# The vanishing peak wavevector of a diblock and homopolymer blend

## The model

**Lecturer:** The first derivation below is wrong, and so is its answer. We write it out to find the line that spoils it. What is the system?

**Student:** A model blend of the PS-b-P2VP kind. Block A stands for polystyrene, block B for poly(2-vinylpyridine). The diblock has $N$ segments, half of them A. Homopolymers A and B have $\alpha N$ segments each and are present in equal amounts, with $\alpha$ = 0.3.

**Lecturer:** And the premises?

**Student:** An incompressible melt of long Gaussian chains. Both kinds of segment are assumed to have the same volume and the same length $b$. The interaction parameter $\chi$ is counted per segment. I treat fluctuations in the random phase approximation.

**Lecturer:** Then fix the notation. Let $\phi_H$ be the volume fraction of *all* homopolymer, A and B together, so that the diblock has the fraction $1-\phi_H$. Let $R_g^2=Nb^2/6$ and $x=q^2R_g^2$, where $q$ is the wavevector. How do you get the structure factor?

**Student:** From the correlations $S_{AA}$, $S_{BB}$ and $S_{AB}$ of the non-interacting chains. For an incompressible melt the random phase approximation gives

$$\frac{1}{S(q)}=\frac{S_{AA}+S_{BB}+2S_{AB}}{S_{AA}S_{BB}-S_{AB}^2}-2\chi .$$

The blend is symmetric, so $S_{AA}=S_{BB}$, and the first term reduces to $2/(S_{AA}-S_{AB})$. With $D=(S_{AA}-S_{AB})/N$,

$$\frac{N}{S(q)}=\frac{2}{D(x)}-2\chi N .$$

**Lecturer:** So the peak of $S$ lies where $D$ is largest, and the disordered blend loses its linear stability at $\chi N=1/D_{\max}$. We look for the point on this stability limit where the peak wavevector reaches zero. That is the Lifshitz point. It is isotropic because $D$ depends on the magnitude of $q$ alone.

## The wrong attempt

**Student:** Two segments of one chain, separated by a fraction $u$ of the length $N$, contribute $e^{-xu}$. For a whole homopolymer I need

$$g(y)=2\int_0^1(1-u)\,e^{-yu}\,du=\frac{2(y+e^{-y}-1)}{y^2},\qquad y=\alpha x .$$

For the diblock, the A–A part minus the A–B part is

$$h(x)=\frac{2(x/2+e^{-x/2}-1)}{x^2}-\frac{(1-e^{-x/2})^2}{x^2}
=\frac{x+4e^{-x/2}-e^{-x}-3}{x^2}.$$

**Lecturer:** Both functions are right. Now assemble them. From here on, the attempt is wrong.

**Student:** The A homopolymer contributes its fraction times its length times $g$. So I write

$$D_{\text{wrong}}(x)=(1-\phi_H)\,h(x)+\phi_H\,\alpha\,g(\alpha x).$$

For small $x$, $h=x/12+\dots$ and $g(\alpha x)=1-\alpha x/3+\dots$, hence

$$D_{\text{wrong}}=\phi_H\alpha+x\left[\frac{1-\phi_H}{12}-\frac{\phi_H\alpha^2}{3}\right]+\dots$$

The bracket vanishes when $1-\phi_H=4\alpha^2\phi_H$. My wrong answer is therefore

$$\phi_{\text{wrong}}=\frac{1}{1+4\alpha^2},\qquad (\chi N)_{\text{wrong}}=\frac{1}{\alpha\,\phi_{\text{wrong}}}=\frac{1+4\alpha^2}{\alpha}.$$

At $\alpha$ = 0.3 that is a homopolymer fraction of 0.735 and $\chi N$ = 4.53.

## The symptom

**Student:** I still don't see what is wrong. The expansion is clean, and the answer has a sensible form.

**Lecturer:** Take the diblock out. Set $\phi_H=1$ in your $D_{\text{wrong}}$ and read off the stability limit at $q=0$.

**Student:** Then $D_{\text{wrong}}(0)=\alpha$, so $\chi N=1/\alpha$. In terms of the homopolymer length $M=\alpha N$ that is $\chi M=1$.

**Lecturer:** Compare it with Flory–Huggins theory for two homopolymers of length $M$. The stability limit is

$$\frac{1}{M\phi_A}+\frac{1}{M\phi_B}=2\chi .$$

With $\phi_A=\phi_B=1/2$ the left side is $4/M$, so $\chi M=2$. Your expression gives half of that.

**Student:** But that is the limit without diblock. My Lifshitz point has plenty of diblock in it. Why should a failure at $\phi_H=1$ condemn the result elsewhere?

**Lecturer:** Because at $\phi_H=1$ the diblock term is gone, and the homopolymer term stands alone. That term is proportional to $\phi_H$. If its coefficient is twice too large at $\phi_H=1$, it is twice too large at each $\phi_H$.

**Student:** So the factor sits in the homopolymer term and not in $h$.

**Lecturer:** Yes. Now add up the volume fractions that your line uses.

## The faulty line

**Student:** The diblock has $1-\phi_H$. The A homopolymer has $\phi_H$. By symmetry the B homopolymer has $\phi_H$ too. The sum is $1+\phi_H$.

**Lecturer:** An incompressible melt needs a sum of 1. The faulty line is

$$D_{\text{wrong}}(x)=(1-\phi_H)\,h(x)+\phi_H\,\alpha\,g(\alpha x).$$

Its first term reads $\phi_H$ as the fraction of both homopolymers. Its second term reads the same symbol as the fraction of one.

**Student:** Then it's a matter of naming. I declare $\phi_H$ to be the fraction of one homopolymer, and my line stands.

**Lecturer:** Try it. Call the fraction of one homopolymer $\psi$. What is left for the diblock?

**Student:** $1-2\psi$. So the line would be $D=(1-2\psi)h(x)+\psi\alpha g(\alpha x)$. That isn't what I wrote either.

**Lecturer:** And its linear coefficient?

**Student:** $(1-2\psi)/12-\psi\alpha^2/3$. It vanishes at

$$\psi=\frac{1}{2(1+2\alpha^2)} .$$

At $\alpha$ = 0.3 that is 0.424 for each homopolymer, or 0.847 for the two together. My answer was 0.735, and it matches neither number.

**Lecturer:** So either name works if both terms use it. Your line mixes the two.

**Student:** One more objection. Suppose I treat my numbers as parts by volume: $\phi_{\text{wrong}}$ parts of A, $\phi_{\text{wrong}}$ parts of B and $1-\phi_{\text{wrong}}$ parts of diblock. Nobody forces parts to add up to 1.

**Lecturer:** Then divide by their sum to get the true total homopolymer fraction.

**Student:**

$$\frac{2\phi_{\text{wrong}}}{1+\phi_{\text{wrong}}}=\frac{2}{2+4\alpha^2}=\frac{1}{1+2\alpha^2}.$$

That is the total I just found with $\psi$. So my proportions were right!

**Lecturer:** The proportions of those parts were, because a common factor in $D$ does not move its peak. But you reported $\phi_{\text{wrong}}$ as the total homopolymer fraction, and it isn't. The factor also enters the stability limit: your $D$ is too large by $1+\phi_{\text{wrong}}$, so your $\chi N$ is too small by the same factor. Restoring it gives

$$(1+\phi_{\text{wrong}})\,\frac{1+4\alpha^2}{\alpha}=\frac{2(1+2\alpha^2)}{\alpha}.$$

## The mended derivation

**Student:** Let me do it properly. The total is $\phi_H$, so the A homopolymer has $\phi_H/2$:

$$D(x)=(1-\phi_H)\,h(x)+\frac{\phi_H}{2}\,\alpha\,g(\alpha x).$$

The expansion becomes

$$D(x)=\frac{\phi_H\alpha}{2}+x\left[\frac{1-\phi_H}{12}-\frac{\phi_H\alpha^2}{6}\right]+\dots$$

The bracket vanishes when $1-\phi_H=2\alpha^2\phi_H$, which gives

$$\phi_L=\frac{1}{1+2\alpha^2}.$$

At that composition $D(0)=\phi_L\alpha/2$, so

$$(\chi N)_L=\frac{2}{\alpha\,\phi_L}=\frac{2(1+2\alpha^2)}{\alpha}.$$

**Lecturer:** Repeat the test without diblock.

**Student:** At $\phi_H=1$, $D(0)=\alpha/2$, so $\chi\alpha N=2$. It agrees with Flory–Huggins theory. But now I distrust the expansion itself. A vanishing slope at $x=0$ says nothing about a higher peak at some finite $x$.

**Lecturer:** Good, so we compare $D(0)$ with $D(x)$ for all $x>0$. Insert $1-\phi_L=2\alpha^2\phi_L$:

$$D(0)-D(x)=\frac{\phi_L\alpha}{2}\left[1-g(\alpha x)-4\alpha h(x)\right].$$

The function $g$ is a weighted average of the convex functions $e^{-yu}$, so $1-g$ is concave, and it is zero at $y=0$. For $\alpha<1$ this implies $1-g(\alpha x)\ge\alpha\,[1-g(x)]$. Therefore

$$D(0)-D(x)\ge\frac{\phi_L\alpha^2}{2x^2}\,K(x),\qquad K(x)=x^2-6x+14+2e^{-x}-16e^{-x/2}.$$

**Student:** $K(0)=0$. The first derivative $K'=2x-6-2e^{-x}+8e^{-x/2}$ is also zero at $x=0$. And the second is

$$K''(x)=2\left(1-e^{-x/2}\right)^2 ,$$

which is positive for $x>0$. So $K$ is positive there, and $x=0$ is the highest point of $D$.

**Lecturer:** What happens on either side of $\phi_L$?

**Student:** In general,

$$D(0)-D(x)=\frac{\phi_H\alpha}{2}\,[1-g(\alpha x)]-(1-\phi_H)\,h(x).$$

The derivative of $x^2h$ is $(1-e^{-x/2})^2$, so $h$ is positive for $x>0$. So is $1-g$. The difference therefore grows with $\phi_H$, and for $\phi_H\ge\phi_L$ the peak stays at $q=0$. For $\phi_H<\phi_L$ the slope at $x=0$ is positive, and the peak lies at a finite $q$.

**Lecturer:** And it reaches zero continuously. $D$ is continuous in $x$ and $\phi_H$ and decays at large $x$, and at $\phi_L$ its highest point is unique. As $\phi_H$ rises to $\phi_L$, the peak position must converge to that point.

**Student:** That settles linear stability. Couldn't the blend split into uniform phases by a jump before it gets there?

**Lecturer:** Test it for small composition changes. Write the homopolymer fractions as $(\phi_H\pm m)/2$. The Flory–Huggins free energy per segment, multiplied by $N$ and divided by $k_BT$, contains the terms

$$\left[\frac{1}{2\alpha\phi_H}-\frac{\chi N}{4}\right]m^2+\frac{m^4}{12\alpha\phi_H^3}.$$

The square term vanishes at $\chi N=2/(\alpha\phi_H)$, in agreement with $1/D(0)$. But $\phi_H$ can respond to $m$ as well. A shift $\delta$ of $\phi_H$ adds

$$-\frac{\delta\,m^2}{2\alpha\phi_H^2}+\frac{\delta^2}{2}\left[\frac{1}{\alpha\phi_H}+\frac{1}{1-\phi_H}\right].$$

Terms linear in $\delta$ alone drop out, because the mean composition is conserved.

**Student:** I minimise over $\delta$. That lowers the coefficient of $m^4$ to

$$\frac{2\alpha\phi_H-(1-\phi_H)}{24\,\alpha\,\phi_H^3\,(1-\phi_H+\alpha\phi_H)}.$$

At the Lifshitz composition $1-\phi_L=2\alpha^2\phi_L$, so the numerator is $2\alpha\phi_L(1-\alpha)$.

**Lecturer:** It is positive for $\alpha<1$. For these uniform phases, small composition changes at the Lifshitz point raise the free energy at fourth order, so none of them starts a jump. This is the second place where $\alpha<1$ enters.

## The size of the error

**Student:** How much did the slip cost in our blend?

**Lecturer:** Put the two results side by side at $\alpha$ = 0.3.

| Quantity at the claimed Lifshitz point | Wrong attempt | Mended result |
|---|---|---|
| Total homopolymer fraction | 0.735 | 0.847 |
| Diblock fraction | 0.265 | 0.153 |
| $\chi N$ | 4.53 | 7.87 |

**Student:** My homopolymer fraction is too low by 0.112, or 13.2 percent of the right value. That sounds forgivable.

**Lecturer:** Look at the diblock instead. Your recipe contains 1.74 times the right amount. And your $\chi N$ is too low by 42.4 percent.

**Student:** Suppose I mix the blend with a total homopolymer fraction of 0.735 anyway. What does the model say?

**Lecturer:** Use the mended $D$ at that composition. Its maximum lies at $x$ = 1.10, so the peak sits at $qR_g$ = 1.05 and not at zero. With an assumed $R_g$ of 10 nm, the peak corresponds to a length $2\pi/q$ of 60.0 nm.

**Student:** And the stability limit there?

**Lecturer:** It is $1/D_{\max}$, which gives $\chi N$ = 8.66. Your attempt placed it at 4.53. At your claimed point the model blend is therefore still linearly stable, and its structure factor peaks at a finite wavevector. It misses both conditions for a Lifshitz point.

The plot below shows $1/D$ from the mended $D$ against $qR_g$, at $\alpha$ = 0.3 and for the total homopolymer fractions $\phi_{\text{wrong}}$ = 0.735 and $\phi_L$ = 0.847; the lowest point of each curve is the stability limit. At $\phi_{\text{wrong}}$ the minimum lies at a finite wavevector, far above the $\chi N$ of your attempt. At $\phi_L$ the curve descends all the way towards $q=0$.

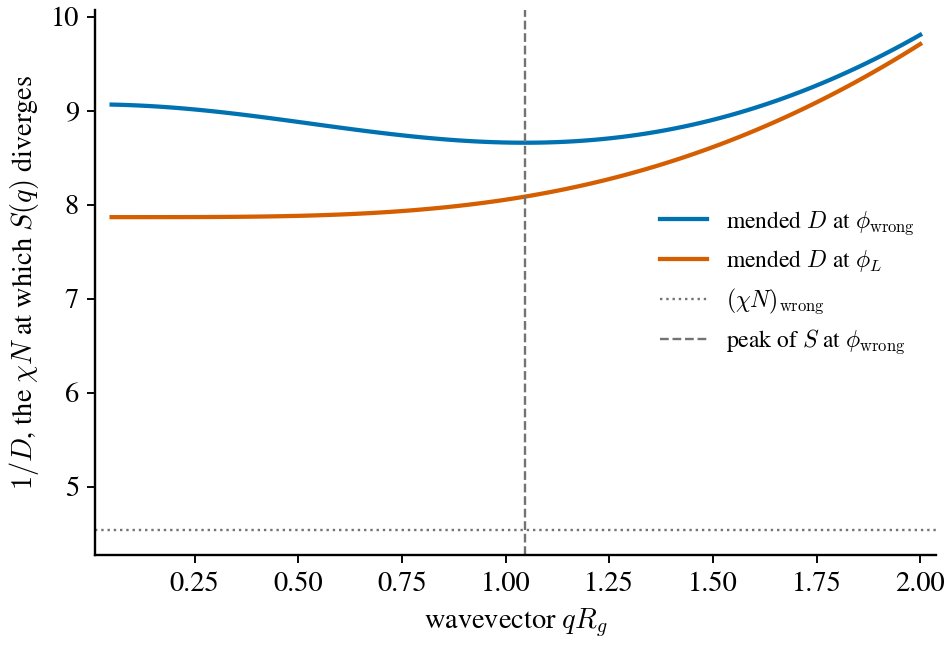

**Student:** So the correct statement for this blend is a total homopolymer fraction of 0.847, half of it A and half of it B, at $\chi N$ = 7.87.

**Lecturer:** Yes: 0.424 of A, 0.424 of B and 0.153 of diblock, which add up to 1.